# A cold bath for single spins

A germanium-like crystal contains dilute double donors, each able to hold up to two electrons. Acceptors have removed half of these electrons, leaving an average of one per donor. For a spin-resonance experiment, at least 99% of the donors must hold exactly one electron: empty donors have no electron spin, and paired electrons cancel theirs.

**Task.** Choose the warmest bath that meets this need with a safe margin: nitrogen (77 K), neon (27.1 K), hydrogen (20.3 K) or helium (4.2 K).

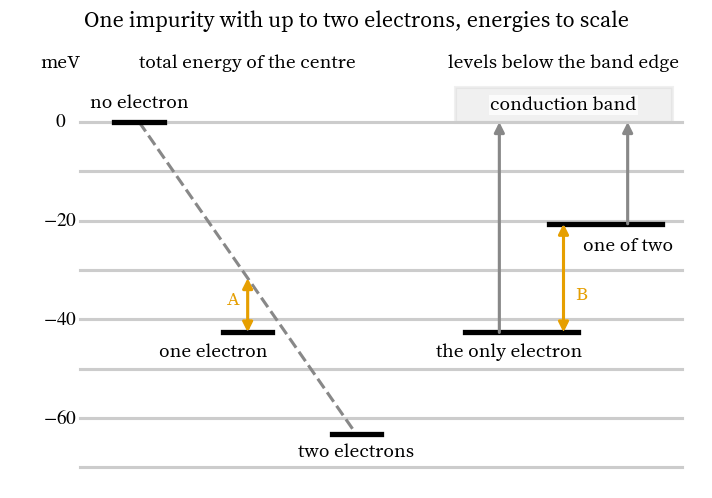

The energies come from a helium-like model with one mean electron mass, an effective charge of 2.2 and a variational two-electron state.

## From infrared light to spin counts

The grey arrows on the right are ionisation energies, which infrared absorption can measure. Their difference is B. It is also the cost of moving an electron between two singly occupied donors, leaving one empty and one full.

That move spoils two donors, so the cost per spoiled donor is B/2. On the left this is A, the depth of the one-electron level below the middle of the dashed line. Check the two orange arrows against the grid.

In equilibrium, empty and full donors are equally common here. A single electron has two spin directions, while the empty and paired states have one each. Hence, with $N_0$, $N_1$ and $N_2$ donors holding zero, one and two electrons,

$$\frac{N_0N_2}{N_1^2}=\frac14e^{-B/k_BT},\qquad \frac{N_0+N_2}{N_1}=e^{-A/k_BT},$$

where $k_B$ is Boltzmann's constant and $T$ the temperature. The spin count, corrected for the usual $1/T$ strength of the resonance, therefore gives A from its temperature dependence. Infrared light gives B.

## The choice

For 99% single occupation the second ratio may be at most 1/99, so

$$T_{\max}=\frac{A}{k_B\ln 99}.$$

Each meV of A allows 2.5 K. Read A from the figure, and the limit comes out near 28 K.

Nitrogen is far too warm. Neon passes by less than 1 K, and the model flatters it. A variational energy can only lie too high: the exact "two electrons" level of this model is about 0.5 meV lower. Pull that bar down in your mind: the middle of the dashed line follows by half as much, and A shrinks. The limit falls to about 27.2 K. Neon still passes, but by only about 0.1 K, which is no safe margin.

**Choose hydrogen.** It lies nearly 7 K below even this lower limit, and only about 0.2% of the donors are then empty or full. The requirement would still hold if A were 2.5 meV shorter than drawn, or equivalently B 5 meV shorter. Real double donors bind more deeply, because the model omits the short-range potential of the impurity core. For a particular donor, measure both infrared thresholds, halve their difference and put it into the same formula before filling the cryostat.

A run of the calculation behind this needed 0.02 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
